# Quantisation and density-of-states masses of a silicon valley for any surface orientation

An electron confined near a surface has its subband energies set by one mass, the quantisation mass $m_z$, and the number of states in each subband set by another, the density-of-states mass $m_d$. We derive both for an ellipsoidal valley whose axes make arbitrary angles with the surface.

## Premises and conventions

1. The electron is described in the effective-mass approximation by an envelope function $\Psi(\mathbf r)$ belonging to one parabolic valley. With the wave vector $\mathbf K$ measured from the valley minimum, the band energy above that minimum is $\tfrac12\hbar^2\,\mathbf K\cdot W\mathbf K$. The inverse-mass tensor $W$ is real, symmetric, positive definite and independent of position.
2. The valley is an ellipsoid of revolution about a unit vector $\mathbf a$, with longitudinal mass $m_l$ and transverse mass $m_t$:

$$W=\frac{1}{m_t}\,\mathbb 1+\left(\frac1{m_l}-\frac1{m_t}\right)\mathbf a\,\mathbf a^{T},\qquad \det W=\frac{1}{m_l m_t^2}.\tag{1}$$

3. The potential energy $V(z)$ depends on the single coordinate $z=\mathbf n\cdot\mathbf r$, where $\mathbf n$ is the unit normal to the surface. Its shape is arbitrary, provided that it binds states. At an infinite barrier $\Psi$ vanishes. In the plane we impose periodic boundary conditions on a large area $S$.
4. There is no magnetic field, no spin–orbit coupling and no coupling between valleys. Spin contributes a factor 2 to each count of states.
5. Our model of silicon has six such valleys, with $\mathbf a$ along $\pm[100]$, $\pm[010]$ and $\pm[001]$, and with $m_l>m_t$. Their minima have the same energy, and all feel the same $V(z)$.

With $\mathbf p=-i\hbar\nabla$, the envelope equation for one valley is

$$\left[\tfrac12\,\mathbf p\cdot W\mathbf p+V(z)\right]\Psi=E\,\Psi .\tag{2}$$

## Separating the normal and in-plane motion

Choose orthonormal axes $x,y$ in the surface and $z$ along $\mathbf n$. In this frame $W$ has the block form

$$W=\begin{pmatrix}A&\mathbf b\\ \mathbf b^{T}&w\end{pmatrix},\qquad A=\begin{pmatrix}W_{xx}&W_{xy}\\W_{xy}&W_{yy}\end{pmatrix},\qquad \mathbf b=\begin{pmatrix}W_{xz}\\W_{yz}\end{pmatrix},$$

where $w=W_{zz}=\mathbf n\cdot W\mathbf n$ is positive. The vector $\mathbf b$ is the in-plane part of $W\mathbf n$, so it vanishes if and only if $\mathbf n$ is a principal axis of the valley.

The Hamiltonian commutes with $p_x$ and $p_y$. Its eigenfunctions can therefore be written as $\Psi=S^{-1/2}e^{i\mathbf k\cdot\boldsymbol\rho}f(z)$, with $\boldsymbol\rho=(x,y)$ and $\mathbf k=(k_x,k_y)$. Substitution in Eq. (2) gives

$$\left[\frac w2\,p_z^2+\hbar\,(\mathbf b\cdot\mathbf k)\,p_z+\frac{\hbar^2}{2}\,\mathbf k\cdot A\mathbf k+V(z)\right]f=E f .\tag{3}$$

The term linear in $p_z$ couples the normal motion to the in-plane wave vector. Since $\mathbf b\cdot\mathbf k$ is a constant, it commutes with $p_z$, and we can complete the square:

$$\frac w2\,p_z^2+\hbar\,(\mathbf b\cdot\mathbf k)\,p_z=\frac w2\,(p_z+\hbar q)^2-\frac{\hbar^2(\mathbf b\cdot\mathbf k)^2}{2w},\qquad q=\frac{\mathbf b\cdot\mathbf k}{w}.$$

The shift of $p_z$ is removed by a phase factor. Put

$$f(z)=e^{-iqz}\chi(z),\qquad\text{so that}\qquad (p_z+\hbar q)f=e^{-iqz}\,p_z\chi .\tag{4}$$

Applying this relation twice turns $(p_z+\hbar q)^2$ into $p_z^2$. The phase factor commutes with any function $V(z)$, preserves the norm, and leaves a zero at an infinite barrier in place. Equation (3) thus becomes a one-dimensional problem in which neither the operator nor the boundary conditions contain $\mathbf k$:

$$\left[-\frac{\hbar^2}{2m_z}\frac{d^2}{dz^2}+V(z)\right]\chi_j=E_j\,\chi_j,\qquad \boxed{\frac1{m_z}=\mathbf n\cdot W\mathbf n}\tag{5}$$

The index $j=0,1,2,\dots$ labels the bound states in order of increasing energy. The remaining terms of Eq. (3) are constants, which add to the eigenvalue:

$$E_j(\mathbf k)=E_j+\frac{\hbar^2}{2}\,\mathbf k\cdot W_\parallel\mathbf k,\qquad W_\parallel=A-\frac{\mathbf b\,\mathbf b^{T}}{w}.\tag{6}$$

The potential determines the subband edges $E_j$ and the functions $\chi_j$, but it does not enter $W_\parallel$. All subbands of a valley have the same in-plane dispersion. Moreover, $|f|^2=|\chi_j|^2$ does not depend on $\mathbf k$, so an occupied subband has a charge density that depends on $z$ alone. A self-consistent Hartree potential built from these states therefore satisfies premise 3.

The phase in Eq. (4) keeps the electron from drifting along the normal. The velocity operator is $W\mathbf p$, whose normal component is $v_z=\hbar\,\mathbf b\cdot\mathbf k+wp_z$. A bound state $\chi_j$ can be chosen real and then carries no mean momentum. Hence $\langle p_z\rangle=-\hbar q$ in the state $f$, and $\langle v_z\rangle=0$.

## The density-of-states mass

We first need the determinant of $W_\parallel$. Block multiplication gives

$$T\,W\,T^{T}=\begin{pmatrix}W_\parallel&0\\0&w\end{pmatrix},\qquad T=\begin{pmatrix}\mathbb 1&-\mathbf b/w\\0&1\end{pmatrix}.$$

The matrix $T$ is triangular with unit determinant. It is therefore invertible, so $W_\parallel$ inherits positive definiteness from $W$, and

$$\det W=w\,\det W_\parallel .\tag{7}$$

Let $1/m_1$ and $1/m_2$ be the eigenvalues of $W_\parallel$. By Eq. (6), the states of subband $j$ with energy below $E=E_j+\varepsilon$ fill an ellipse with semi-axes $\sqrt{2m_1\varepsilon}/\hbar$ and $\sqrt{2m_2\varepsilon}/\hbar$. Its area is $2\pi m_d\varepsilon/\hbar^2$, where we define

$$m_d=\sqrt{m_1m_2}=(\det W_\parallel)^{-1/2}.$$

Each allowed $\mathbf k$ occupies an area $(2\pi)^2/S$ and holds two spin states. The ellipse therefore contains $m_d\varepsilon/(\pi\hbar^2)$ states per unit area of surface. Differentiating with respect to energy and summing over subbands gives the density of bound states of one valley,

$$D(E)=\frac{m_d}{\pi\hbar^2}\sum_j\Theta(E-E_j),\tag{8}$$

where $\Theta$ is the unit step function.

A determinant is unchanged by rotation of the axes, so Eq. (1) supplies $\det W$ in the surface frame. With $w=1/m_z$, Eq. (7) reads $\det W_\parallel=m_z/(m_lm_t^2)$, and

$$\boxed{m_d=\sqrt{\frac{m_l\,m_t^2}{m_z}}}\tag{9}$$

Equations (5) and (9) hold for every direction $\mathbf n$ and every potential allowed by premises 1–4. The product $m_zm_d^2$ is the same for all orientations: a heavier quantisation mass comes with a smaller step in the density of states.

This invariance also ensures the correct bulk limit. Between two infinite barriers a distance $L$ apart, with $V=0$ between them, $E_j=\pi^2\hbar^2(j+1)^2/(2m_zL^2)$. The number of edges below $E$ is the integer part of $L\sqrt{2m_zE}/(\pi\hbar)$. As $L\to\infty$, Eq. (8) gives

$$\frac{D(E)}{L}\to\frac{m_d\sqrt{2m_zE}}{\pi^2\hbar^3}=\frac{\sqrt{2m_lm_t^2E}}{\pi^2\hbar^3},$$

which is the density of states per volume of the unconfined valley and contains no trace of $\mathbf n$.

## Dependence on the tilt of the valley

Let $\theta$ be the angle between $\mathbf a$ and $\mathbf n$, and choose the $x$ axis so that $\mathbf a=(\sin\theta,0,\cos\theta)$. Equation (1) gives $W_{xy}=W_{yz}=0$, $W_{yy}=1/m_t$ and

$$W_{xx}=\frac{\sin^2\theta}{m_l}+\frac{\cos^2\theta}{m_t},\qquad W_{xz}=\left(\frac1{m_l}-\frac1{m_t}\right)\sin\theta\cos\theta,$$

$$\frac1{m_z}=W_{zz}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t}.\tag{10}$$

The tensor $W_\parallel$ is then diagonal, with entries $1/m_x=W_{xx}-W_{xz}^2/W_{zz}$ and $1/m_y=1/m_t$. The $xz$ block of $W$ has eigenvalues $1/m_l$ and $1/m_t$, so $W_{xx}W_{zz}-W_{xz}^2=1/(m_lm_t)$. It follows that

$$m_x=\frac{m_lm_t}{m_z}=m_l\sin^2\theta+m_t\cos^2\theta,\qquad m_y=m_t,\tag{11}$$

and $\sqrt{m_xm_y}$ reproduces Eq. (9).

The completed square gives these masses a geometrical meaning. For $\mathbf K=(\mathbf k,K_z)$,

$$\mathbf K\cdot W\mathbf K=w\,(K_z+q)^2+\mathbf k\cdot W_\parallel\mathbf k ,$$

so the in-plane kinetic energy is the minimum of the bulk energy over $K_z$. The ellipse of constant in-plane energy is thus the outline of the bulk ellipsoid projected on the surface. The central section $K_z=0$ is governed by $A$ instead and has the mass $m_{\rm sec}=(\det A)^{-1/2}=\sqrt{m_t/W_{xx}}$. Since $W_{xx}-1/m_x=m_zW_{xz}^2$, this mass is smaller than $m_d$ whenever $W_{xz}\neq0$.

## The six valleys

Let $\mathbf n$ have components $(n_1,n_2,n_3)$ along the cube axes. The three pairs of valleys in premise 5 have $\cos^2\theta=n_1^2$, $n_2^2$ and $n_3^2$. Equations (9) and (10) give the following masses.

| Surface | Number of valleys | $\cos^2\theta$ | $m_z$ | $m_d$ |
|---|---|---|---|---|
| (001) | 2 | $1$ | $m_l$ | $m_t$ |
| (001) | 4 | $0$ | $m_t$ | $\sqrt{m_lm_t}$ |
| (110) | 4 | $1/2$ | $2m_lm_t/(m_l+m_t)$ | $\sqrt{m_t(m_l+m_t)/2}$ |
| (110) | 2 | $0$ | $m_t$ | $\sqrt{m_lm_t}$ |
| (111) | 6 | $1/3$ | $3m_lm_t/(2m_l+m_t)$ | $\sqrt{m_t(2m_l+m_t)/3}$ |

Their order in energy follows from the Hellmann–Feynman theorem. Applied to a normalised bound state of Eq. (5) at fixed $V(z)$, it gives

$$\frac{\partial E_j}{\partial w}=\frac12\langle\chi_j|p_z^2|\chi_j\rangle>0 .$$

Because $m_l>m_t$, $w$ decreases as $\cos^2\theta$ increases. The lowest subband therefore belongs to the valleys whose axes lie closest to the normal. All six valleys share the lowest edge if and only if $n_1^2=n_2^2=n_3^2=1/3$, that is, on a $\{111\}$ surface.

## Illustration: a hydrogen-terminated Si(111) channel

We model the hydrogen-terminated surface as an infinite barrier at $z=0$, with the crystal at $z>0$. The assumed masses are $m_l/m_e$ = 0.9 and $m_t/m_e$ = 0.2, where $m_e$ is the free-electron mass. The numbers that follow are those of this model.

The quantisation mass falls from $m_l$ to $m_t$ as the valley axis tilts from the normal into the surface, while $m_d$ rises from $m_t$ to $\sqrt{m_lm_t}$ so that $m_zm_d^2$ stays fixed. The figure shows both against $\theta$ for $m_l/m_e$ = 0.9 and $m_t/m_e$ = 0.2, with vertical lines at the tilts of the four oblique valleys of a (110) surface and of all six valleys of a (111) surface. The central-section mass $m_{\rm sec}$ meets $m_d$ only at the two ends, where $\mathbf n$ is a principal axis, and lies below it at every angle between.

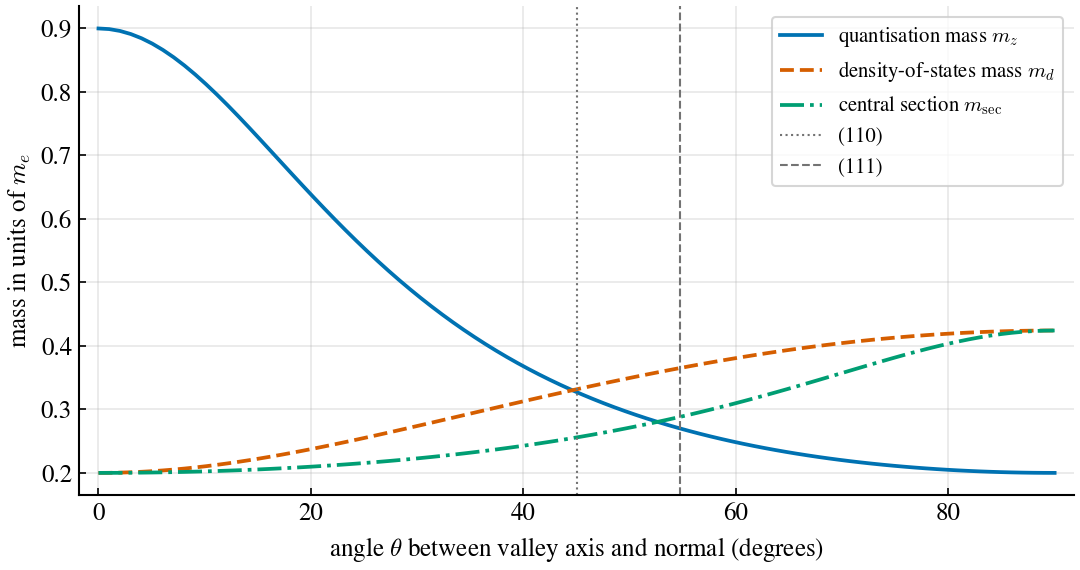

With $\cos^2\theta=1/3$, Eqs. (9)–(11) give, for each of the six valleys, $m_z/m_e$ = 0.270, $m_x/m_e$ = 0.667 and $m_d/m_e$ = 0.365. The central section would give $m_{\rm sec}/m_e$ = 0.288 and a density of states too small by 21 percent.

Take a sheet density of electrons $N_s$ = 5 × 10¹¹ cm⁻² at zero temperature. Behind the channel lies a fixed negative depletion charge of assumed sheet density $N_d$ = 10¹¹ cm⁻², beyond which the field vanishes. For the static dielectric constant the model adopts the compiled 300 K value $\epsilon_r$ = 11.7 (Ioffe Institute).

Let $e$ be the elementary charge and $Q(z)$ the fraction of the electrons lying between the barrier and $z$. By Gauss's law the field in the channel has magnitude $e[N_d+N_s(1-Q)]/(\epsilon_r\epsilon_0)$. Its average over the electrons follows from $\int_0^1(1-Q)\,dQ=1/2$:

$$F=\frac{e\,(N_d+N_s/2)}{\epsilon_r\epsilon_0}.$$

This gives $F$ = 5.41 × 10⁴ V/cm. We take the model potential to be the triangular well $V=eFz$ with this uniform field.

In terms of the length $\ell=[\hbar^2/(2m_zeF)]^{1/3}$ and $\xi=z/\ell$, Eq. (5) becomes $-\chi''+\xi\chi=\zeta\chi$, with $\zeta$ the energy in units of $eF\ell$. The decaying solution is the Airy function $\mathrm{Ai}(\xi-\zeta)$, and the barrier requires

$$E_j=\zeta_j\,eF\ell,\qquad \mathrm{Ai}(-\zeta_j)=0 .$$

The first two roots are $\zeta_0$ = 2.338 and $\zeta_1$ = 4.088. With $\ell$ = 2.97 nm, the two lowest edges are $E_0$ = 37.5 meV and $E_1$ = 65.6 meV.

By Eq. (8), the six valleys together give the lowest subband a density of states $6m_d/(\pi\hbar^2)$ = 9.15 × 10¹¹ cm⁻² meV⁻¹. Filling it with $N_s$ electrons places the Fermi level at

$$E_F-E_0=\frac{\pi\hbar^2N_s}{6m_d},$$

which is 0.546 meV. This is smaller than the spacing $E_1-E_0$ = 28.1 meV, so the higher subbands are empty, as the filling formula requires. The electrons occupy six Fermi ellipses, each with semi-axes of 0.0978 nm⁻¹ along the projection of its valley axis and 0.0536 nm⁻¹ across it.